Dear colleague,

How does the stability of your bismuthene edge on SiC respond if you move the gate, change the dielectric, add a magnetic impurity or tune the filling? I answer for a model edge with Luttinger parameter $K$ near 0.4; all numbers below are the model's.

**The edge**

Take one Kramers pair of right and left movers with bare velocity $v$. Write $\psi_{R,L}\propto e^{\pm ik_Fx+i(\theta\mp\phi)}$, with $[\phi(x),\partial_y\theta(y)]=i\pi\delta(x-y)$ and excess density $-\partial_x\phi/\pi$. A density interaction with spatial integral $V_0$ gives

$$H=\frac{\hbar u}{2\pi}\int dx\left[K(\partial_x\theta)^2+\frac{(\partial_x\phi)^2}{K}\right],\qquad uK=v,\qquad \frac uK=v+\frac{V_0}{\pi\hbar}.$$

Place the edge in a uniform dielectric of relative permittivity $\epsilon$, at distance $d$ from a metal gate, and soften the Coulomb law over a width $w<d$. Charge and image give

$$V_0=\frac{e^2}{4\pi\epsilon_0\epsilon}\int_{-\infty}^{\infty}dx\left[\frac1{\sqrt{x^2+w^2}}-\frac1{\sqrt{x^2+w^2+4d^2}}\right],$$

so that

$$K=\left[1+A\ln\left(1+\frac{4d^2}{w^2}\right)\right]^{-1/2},\qquad A=\frac{e^2}{4\pi^2\epsilon_0\epsilon\hbar v}.$$

I assume weak perturbations, taken one at a time to lowest order, energies well below the cutoff $E_0=\hbar u/d$, and an edge much longer than $\hbar u/k_BT$.

**The stability criteria**

In the ground state, the mean square differences of $\phi$ and $\theta$ over a long distance $x$ grow as $K\ln x$ and $K^{-1}\ln x$. The fields are Gaussian, so the correlator of $e^{i(m\phi+n\theta)}$ decays as $x^{-2\Delta}$, with dimension

$$\Delta=\tfrac14\left(m^2K+n^2/K\right).$$

Single backscattering, $\psi_R^\dagger\psi_L\propto e^{2i\phi}$, has $\Delta=K$. It is odd under time reversal, $\psi_R\to\psi_L$, $\psi_L\to-\psi_R$, so I attribute it to a frozen magnetic moment with a component transverse to the edge's spin axis. Two-particle (pair) backscattering, $e^{4i\phi}$, is even, is allowed when spin is not conserved, and has $\Delta=4K$.

Rescale lengths and times by $e^\ell$. Each integral in the action adds 1 to the growth rate $d\ln g/d\ell$ of a coupling $g$, and each operator subtracts $\Delta$. A local term has one time integral. A uniform pair term has a space integral too, and survives averaging over position when $4k_F$ is a reciprocal lattice vector of the edge (umklapp). Averaging over a Gaussian, delta-correlated random amplitude of variance $g$ leaves two operators, two time integrals and one space integral.

| Perturbation | Growth rate | Relevant (growing) for |
|---|---|---|
| Local magnetic | $1-K$ | $K<1$ |
| Local pair | $1-4K$ | $K<1/4$ |
| Random pair | $3-8K$ | $K<3/8$ |
| Uniform umklapp | $2-4K$ | $K<1/2$ |

Temperature stops the flow at $e^\ell=E_0/k_BT$. The conductance lost to a local scatterer is quadratic in its coupling, hence

$$\delta G_{\rm mag}\propto T^{2K-2},\qquad \delta G_{\rm pair}\propto T^{8K-2}.$$

The electron has $|m|=n=1$, so its correlator decays in time as $t^{-(K+1/K)/2}$. Fourier transformation gives the tunnelling density of states, far from ends and scatterers and at energies $E\gg k_BT$ from the Fermi level:

$$\rho(E)\propto E^{\alpha},\qquad \alpha=\tfrac12(K+1/K)-1.$$

**Predictions by reasoning**

A nearer gate or a larger permittivity weakens the repulsion and raises $K$. The pair loss then fades faster on cooling, the magnetic loss grows more slowly, and $\alpha$ falls. A more distant gate reverses all three trends. The slopes are

$$\frac{\partial K}{\partial\ln d}=-AK^3\frac{4d^2}{w^2+4d^2},\qquad \frac{\partial K}{\partial\ln\epsilon}=\frac{K(1-K^2)}2.$$

For the reference edge I assume $v$ = 2 × 10⁵ m/s, $\epsilon$ = 5, $w$ = 1 nm and $d$ = 20 nm. Then $K$ = 0.404, which lies 0.029 above the random threshold and 0.096 below the umklapp threshold.

Linear extrapolation shifts $K$ by 0.063 in magnitude for a fourfold change of $d$, and by +0.12 for doubled $\epsilon$. I therefore expect the distant gate to make random scattering relevant, the near gate to leave umklapp relevant, and the doubled permittivity to make umklapp irrelevant.

**Predictions by calculation**

Cool from $T_1$ = 4 K to $T_2$ = 1 K and form $r=\delta G(T_2)/\delta G(T_1)=(T_2/T_1)^{2\Delta-2}$, from which amplitude and cutoff cancel. In the four cases below, $E_0/k_B$ is at least 54 K.

| Case | $K$ | $\alpha$ | $r_{\rm pair}$ | $r_{\rm mag}$ | Random pair | Umklapp |
|---|---|---|---|---|---|---|
| Reference | 0.404 | 0.441 | 0.182 | 5.23 | irrelevant | relevant |
| Gate at 5 nm | 0.487 | 0.270 | 0.0721 | 4.15 | irrelevant | relevant |
| Gate at 80 nm | 0.352 | 0.596 | 0.322 | 6.03 | relevant | relevant |
| Doubled $\epsilon$ | 0.529 | 0.209 | 0.0451 | 3.69 | irrelevant | irrelevant |

All three expectations hold. Inverting the formula for $K$ locates each threshold $K_c$ at

$$d_c=\frac w2\sqrt{e^{(K_c^{-2}-1)/A}-1}.$$

At the reference permittivity, umklapp becomes irrelevant for $d$ below 4.28 nm, and random scattering becomes relevant above 40.2 nm. A local pair scatterer needs $d$ above 2.4 × 10⁴ nm, where $E_0/k_B$ has dropped to 0.26 K, below both temperatures.

The gate distance $d$ varies in the plot, which shows $K$ for $\epsilon$ = 5 and 10 at fixed $v$ = 2 × 10⁵ m/s and $w$ = 1 nm; each perturbation is relevant below its horizontal line. As the gate recedes, the reference curve falls through the umklapp threshold at 4.28 nm and the random pair threshold at 40.2 nm. Doubling the permittivity moves the umklapp crossing out to 37 nm and keeps random pair scattering irrelevant over the whole range shown.

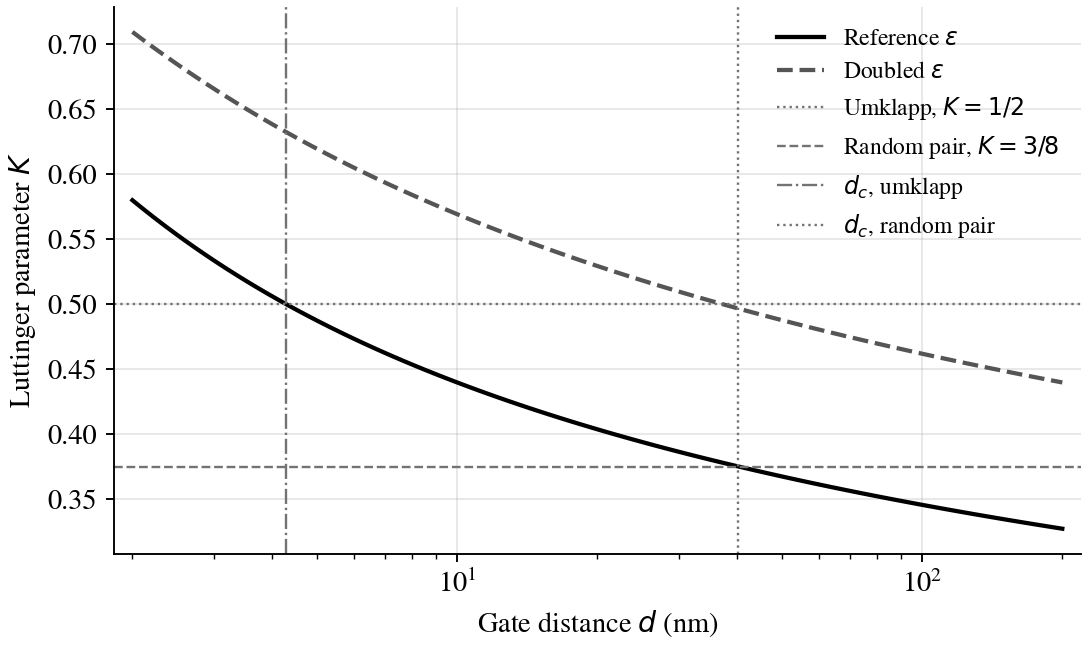

Adding a frozen moment with a component transverse to the spin axis of the reference edge introduces a loss with the opposite temperature trend: on cooling it grows by a factor 5.23, while the pair loss shrinks by a factor 5.49.

Finally, tuning the filling to the umklapp condition destabilizes the reference edge without breaking time reversal in the Hamiltonian. An assumed dimensionless coupling $g_0$ = 0.1 at $E_0$ = 16.3 meV grows, under the lowest-order flow, to unity at

$$E_*=E_0\,g_0^{1/(2-4K)},$$

which is 0.042 meV. With doubled permittivity, the same tuning leaves a coupling that decreases as you cool.